# The quartic and quartic–quadratic ring-puckering oscillator

**Problem.** A ring molecule bends out of its plane along one coordinate $x$, with $x=0$ for the planar ring. The potential energy contains a quartic term $ax^4$ and a quadratic term $bx^2$.

(a) For $b=0$, find the classical partition function, the heat capacity and the WKB levels.
(b) For $b\neq0$, find the shape of the potential and the classical partition function.
(c) Obtain the energy and heat capacity for $b\neq0$, with their limits.
(d) Evaluate the results for a model five-membered ring and compare them with the quantum level sum.

## Premises and conventions

1. The molecules form an ideal gas in canonical equilibrium at temperature $T$. Boltzmann's constant is $k$, and $\beta=1/kT$.
2. Puckering separates from translation, rotation and the other vibrations, so it contributes its own factor $q$ to the molecular partition function.
3. The coordinate runs over the whole real line, the reduced mass $\mu$ is constant, and
$$H=\frac{p^2}{2\mu}+V(x),\qquad V(x)=ax^4+bx^2+V_0,\qquad a>0 .$$
The parameters are independent of temperature and volume. The constant $V_0$ puts the minimum of $V$ at zero energy.
4. The configurations $x$ and $-x$ are counted separately, and $q$ contains no symmetry number.
5. The quantum partition function is $q=\sum_v e^{-\beta E_v}$. Results marked "cl" rest on replacing this sum by the phase-space integral with one state per area $h$.

The contributions per molecule to the energy, heat capacity and entropy are

$$U=-\frac{\partial\ln q}{\partial\beta},\qquad C_V=k\beta^2\frac{\partial^2\ln q}{\partial\beta^2},\qquad S=k(\ln q+\beta U). \tag{1}$$

The momentum integral is Gaussian, $\int e^{-\beta p^2/2\mu}dp=\sqrt{2\pi\mu kT}$, so

$$q_{\rm cl}=\frac1h\iint e^{-\beta H}\,dp\,dx=\frac{Z}{\Lambda},\qquad \Lambda=\frac{h}{\sqrt{2\pi\mu kT}},\qquad Z=\int_{-\infty}^{\infty}e^{-\beta V}dx. \tag{2}$$

## (a) The pure quartic oscillator

**Step 1. Partition function.** For $b=0$ the minimum lies at $x=0$ and $V_0=0$. The substitution $t=y^4$ gives, for $n=0,1,2,\dots$,

$$\int_{-\infty}^{\infty}y^{2n}e^{-y^4}dy=\frac12\int_0^\infty t^{(2n+1)/4-1}e^{-t}dt=\frac12\,\Gamma\!\left(\frac{2n+1}{4}\right). \tag{3}$$

Put $x=(kT/a)^{1/4}y$ in $Z$, take $n=0$ and use $\Gamma(1/4)=4\Gamma(5/4)$:

$$\boxed{q_{\rm cl}=\frac{\sqrt{2\pi\mu kT}}{h}\;2\,\Gamma(5/4)\left(\frac{kT}{a}\right)^{1/4}} \tag{4}$$

**Step 2. Heat capacity.** Equation (4) is proportional to $\beta^{-3/4}$, so (1) gives

$$U_{\rm cl}=\tfrac34kT,\qquad C_{V,\rm cl}=\tfrac34k .$$

The momentum integral supplies $k/2$ and the configuration integral supplies $k/4$.

**Step 3. WKB levels.** For a single well with two simple turning points, the WKB rule is $\oint p\,dx=(v+\tfrac12)h$ with $v=0,1,2,\dots$ At energy $E$ the turning points are $\pm x_t$, where $x_t=(E/a)^{1/4}$. With $x=x_ty$,

$$\oint p\,dx=4\sqrt{2\mu E}\left(\frac Ea\right)^{1/4}M,\qquad M=\int_0^1\sqrt{1-y^4}\,dy .$$

The substitution $t=y^4$ turns $M$ into Euler's beta integral:

$$M=\frac14\int_0^1t^{-3/4}(1-t)^{1/2}dt=\frac{\Gamma(5/4)\,\Gamma(3/2)}{\Gamma(7/4)} .$$

The action grows as $E^{3/4}$. Solving the rule for $E$ gives

$$\boxed{E_v^{\rm WKB}=\gamma\,\varepsilon\,(v+\tfrac12)^{4/3}},\qquad \gamma=\left(\frac{\pi}{2M}\right)^{4/3},\qquad \varepsilon=\left(\frac{\hbar^2}{2\mu}\right)^{2/3}a^{1/3}, \tag{5}$$

where $M$ = 0.8740 and $\gamma$ = 2.185. The level spacing therefore grows as $(v+\tfrac12)^{1/3}$ at large $v$.

**Step 4. Agreement of (4) and (5).** As $kT/\varepsilon\to\infty$, the sum over the levels (5) becomes an integral over $n=v+\tfrac12$:

$$\int_0^\infty e^{-\beta\gamma\varepsilon n^{4/3}}dn=\Gamma(7/4)\left(\frac{kT}{\gamma\varepsilon}\right)^{3/4}=\frac{\Gamma(5/4)}{\sqrt\pi}\left(\frac{kT}{\varepsilon}\right)^{3/4}.$$

The last equality uses $\gamma^{-3/4}=2M/\pi$ and $\Gamma(3/2)=\sqrt\pi/2$. Inserting $\varepsilon$ reproduces (4).

## (b) The quartic–quadratic oscillator

**Step 5. Shape of the potential.** The stationary points satisfy $V'=2x(2ax^2+b)=0$.

For $b>0$ there is one minimum, at $x=0$, and $V_0=0$. The equilibrium ring is planar.

For $b<0$ the point $x=0$ is a maximum, since $V''(0)=2b$. There are two minima at $\pm x_0$, with $x_0^2=|b|/2a$, where $ax_0^4+bx_0^2=-b^2/4a$. The barrier to planarity is thus

$$\boxed{B=\frac{b^2}{4a}},\qquad V_0=B,\qquad V=B\left(1-\frac{x^2}{x_0^2}\right)^2. \tag{6}$$

Conversely, $a=B/x_0^4$ and $b=-2B/x_0^2$. The curvature $V''(\pm x_0)=8B/x_0^2$ defines the harmonic angular frequency of either well, $\omega_0=\sqrt{8B/\mu x_0^2}$.

**Step 6. Reduction to one parameter.** The scaling of Step 1 gives

$$Z=e^{-\beta V_0}\left(\frac{kT}{a}\right)^{1/4}F(s),\qquad F(s)=\int_{-\infty}^\infty e^{-y^4-sy^2}dy,\qquad s=\frac{b}{\sqrt{akT}} .$$

The factor $e^{-y^4}$ makes the integral and its $s$-derivatives converge uniformly on bounded intervals of $s$, so we may differentiate under the integral sign. Each derivative brings down $-y^2$, and (3) gives

$$F(0)=\tfrac12\Gamma(1/4),\qquad F'(0)=-\tfrac12\Gamma(3/4). \tag{7}$$

**Step 7. A differential equation for $F$.** The function $y\,e^{-y^4-sy^2}$ vanishes at both ends of the line, so its derivative integrates to zero:

$$0=\int_{-\infty}^\infty(1-4y^4-2sy^2)\,e^{-y^4-sy^2}dy=F-4F''+2sF' .$$

On either half-line $s>0$ or $s<0$, introduce

$$z=\frac{s^2}{8}=\frac{b^2}{8akT}.$$

With subscripts denoting $z$-derivatives, $sF'=2zF_z$ and $4F''=F_z+2zF_{zz}$. Hence

$$2zF_{zz}+(1-4z)F_z-F=0 .$$

Substituting $F=z^{1/4}e^zf(z)$ and dividing by $2z^{-3/4}e^z$ leaves

$$z^2f_{zz}+zf_z-\left(z^2+\tfrac1{16}\right)f=0. \tag{8}$$

This is the modified Bessel equation of order $1/4$, with independent solutions $I_{-1/4}$ and $I_{1/4}$. Since $z^{1/4}\propto|s|^{1/2}$,

$$F=|s|^{1/2}e^z\left[c_-I_{-1/4}(z)+c_+I_{1/4}(z)\right].$$

**Step 8. The constants.** For small $z$, $I_\nu(z)=(z/2)^\nu[1+O(z^2)]/\Gamma(1+\nu)$. With $z/2=s^2/16$ this gives

$$F=\frac{2c_-}{\Gamma(3/4)}+\frac{2c_+}{\Gamma(1/4)}\,|s|+O(s^2).$$

Compare with (7), and use the reflection formula $\Gamma(1/4)\Gamma(3/4)=\pi\sqrt2$. Writing $\sigma=\operatorname{sgn}b$, we find $c_-=\pi/(2\sqrt2)$ and $c_+=-\sigma c_-$. Because $(kT/a)^{1/4}|s|^{1/2}=\sqrt{|b|/a}$,

$$Z=\frac{\pi}{2\sqrt2}\sqrt{\frac{|b|}{a}}\;e^{z-\beta V_0}\left[I_{-1/4}(z)-\sigma I_{1/4}(z)\right]. \tag{9}$$

**Step 9. The two cases.** For $b>0$, the definition $K_\nu=\pi(I_{-\nu}-I_\nu)/(2\sin\nu\pi)$ turns (9) into

$$\boxed{q_{\rm cl}=\frac{\sqrt{2\pi\mu kT}}{h}\;\frac12\sqrt{\frac ba}\;e^zK_{1/4}(z)}\qquad(b>0). \tag{10}$$

For $b<0$, equation (6) gives $z=B/2kT$, $\beta V_0=2z$ and $\sqrt{|b|/a}=\sqrt2\,x_0$. Therefore

$$\boxed{q_{\rm cl}=\frac{\sqrt{2\pi\mu kT}}{h}\;\frac{\pi x_0}{2}\;e^{-z}\left[I_{-1/4}(z)+I_{1/4}(z)\right]}\qquad(b<0). \tag{11}$$

## (c) Energy, heat capacity and limits

**Step 10. Differentiation.** Both (10) and (11) have the form

$$q_{\rm cl}=\text{const}\times\beta^{-1/2}e^{\sigma z}w(z),$$

with $w=K_{1/4}$ for $b>0$ and $w=I_{-1/4}+I_{1/4}$ for $b<0$. Define $r=w_z/w$. The Bessel recurrence relations give

$$r=-\frac{K_{3/4}}{K_{1/4}}-\frac1{4z}\quad(b>0),\qquad r=\frac{I_{3/4}+I_{5/4}+(I_{1/4}-I_{-1/4})/4z}{I_{-1/4}+I_{1/4}}\quad(b<0).$$

Since $z\propto\beta$, we have $\beta\,\partial_\beta=z\,\partial_z$ and $\beta^2\partial_\beta^2=z^2\partial_z^2$. Equation (1) then gives $U_{\rm cl}$ directly, and $C_{V,\rm cl}/k=\tfrac12+z^2(w_{zz}/w-r^2)$. The function $w$ satisfies (8), so $z^2w_{zz}/w=z^2+\tfrac1{16}-zr$, and

$$\boxed{\frac{U_{\rm cl}}{kT}=\frac12-z(\sigma+r),\qquad \frac{C_{V,\rm cl}}{k}=\frac9{16}+z^2-zr-z^2r^2} \tag{12}$$

**Step 11. The limit $z\to0$.** Here $w\propto z^{-1/4}$ to leading order, so $zr\to-\tfrac14$. Both expressions in (12) tend to $3/4$. For either sign of $b$, the high-temperature limit is the pure quartic oscillator.

**Step 12. The limit $z\to\infty$.** The asymptotic forms are $K_\nu\sim\sqrt{\pi/2z}\,e^{-z}$ and $I_\nu\sim e^z/\sqrt{2\pi z}$. Equations (10) and (11) become

$$q_{\rm cl}\sim\frac{kT}{\hbar\sqrt{2b/\mu}}\quad(b>0),\qquad q_{\rm cl}\sim\frac{2kT}{\hbar\omega_0}\quad(b<0). \tag{13}$$

These are the classical partition functions of one and of two harmonic wells. Each has $U=kT$ and $C_V=k$.

## (d) Numerical illustration

Take a model five-membered ring at $T$ = 300 K. Its assumed parameters are a barrier $B/hc$ = 230 cm⁻¹, minima at $x_0$ = 0.12 Å on either side of the plane, and a reduced mass $\mu$ = 120 amu. All values below belong to this model.

**Potential.** Step 5 gives $a/hc$ = 1.11 × 10⁶ cm⁻¹ Å⁻⁴, $b/hc$ = −3.19 × 10⁴ cm⁻¹ Å⁻² and $\hbar\omega_0/hc$ = 189 cm⁻¹.

**Classical values.** With $kT/hc$ = 208.5 cm⁻¹, the argument is $z$ = 0.5515. Then $I_{-1/4}$ = 1.243, $I_{1/4}$ = 0.8490 and $r$ = 0.2085. The lengths in (2) are $Z$ = 0.2271 Å and $\Lambda$ = 0.09201 Å.

**Quantum levels.** In terms of $u=x/x_0$,

$$\frac H\kappa=-\frac{d^2}{du^2}+\frac B\kappa(1-u^2)^2,\qquad \kappa=\frac{\hbar^2}{2\mu x_0^2},$$

with $\kappa/hc$ = 9.76 cm⁻¹. Use orthonormal sinc functions centred on the points $u_j=j\Delta$, and take the potential as diagonal on this grid. The Fourier transforms of these functions have constant modulus for wavenumbers $|t|<\pi/\Delta$ and vanish outside. The kinetic matrix is therefore $(\Delta/2\pi)\int_{-\pi/\Delta}^{\pi/\Delta}t^2\cos[(j-l)t\Delta]\,dt$, which gives

$$\frac{H_{jj}}\kappa=\frac{\pi^2}{3\Delta^2}+\frac B\kappa(1-u_j^2)^2,\qquad \frac{H_{jl}}\kappa=\frac{2(-1)^{j-l}}{\Delta^2(j-l)^2}\quad(j\ne l).$$

Diagonalising with $\Delta=1/8$ and $|j|\le20$ gives the lowest levels $E_v/hc$ = 88.2, 89.9, 220.6 and 257.5 cm⁻¹. By (1), $U=\langle E\rangle$ and $C_V=k\beta^2(\langle E^2\rangle-\langle E\rangle^2)$, with Boltzmann averages over all the eigenvalues. A finer and wider grid, $\Delta=1/10$ and $|j|\le30$, reproduces $q$, $U$ and $C_V$ to within one part in $10^6$.

| Quantity | Classical double well, (11) and (12) | Two classical harmonic wells, (13) | Quantum level sum |
|---|---|---|---|
| $q$ | 2.469 | 2.201 | 2.407 |
| $U/kT$ | 0.937 | 1 | 0.985 |
| $C_V/k$ | 0.738 | 1 | 0.686 |
| $S/k$ | 1.840 | 1.789 | 1.864 |

For this model at 300 K, the closed forms exceed the quantum values by 2.5 % in $q$ and by 7.7 % in $C_V$. Two classical harmonic wells overestimate $C_V$ by 46 %.

Per mole, the puckering mode contributes $S$ = 15.3 J mol⁻¹ K⁻¹ and $C_V$ = 6.14 J mol⁻¹ K⁻¹ from the closed forms, and $S$ = 15.5 J mol⁻¹ K⁻¹ and $C_V$ = 5.70 J mol⁻¹ K⁻¹ from the level sum.

The classical and quantum heat capacities run close together at high temperature but part on cooling, as the plot of $C_V/k$ against $T$ shows for fixed $B/hc$ = 230 cm⁻¹, $x_0$ = 0.12 Å and $\mu$ = 120 amu. The closed form (12) passes through a maximum and tends to the harmonic value $C_V=k$ from above, whereas the level sum falls far below it as the vibration within each well freezes out.

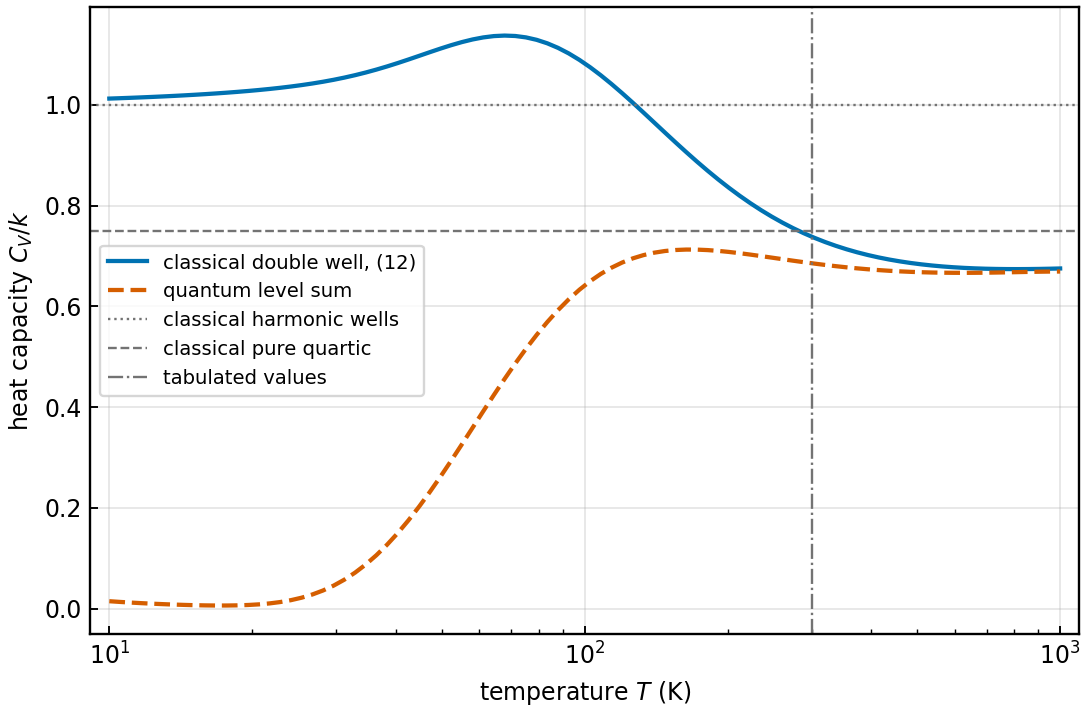

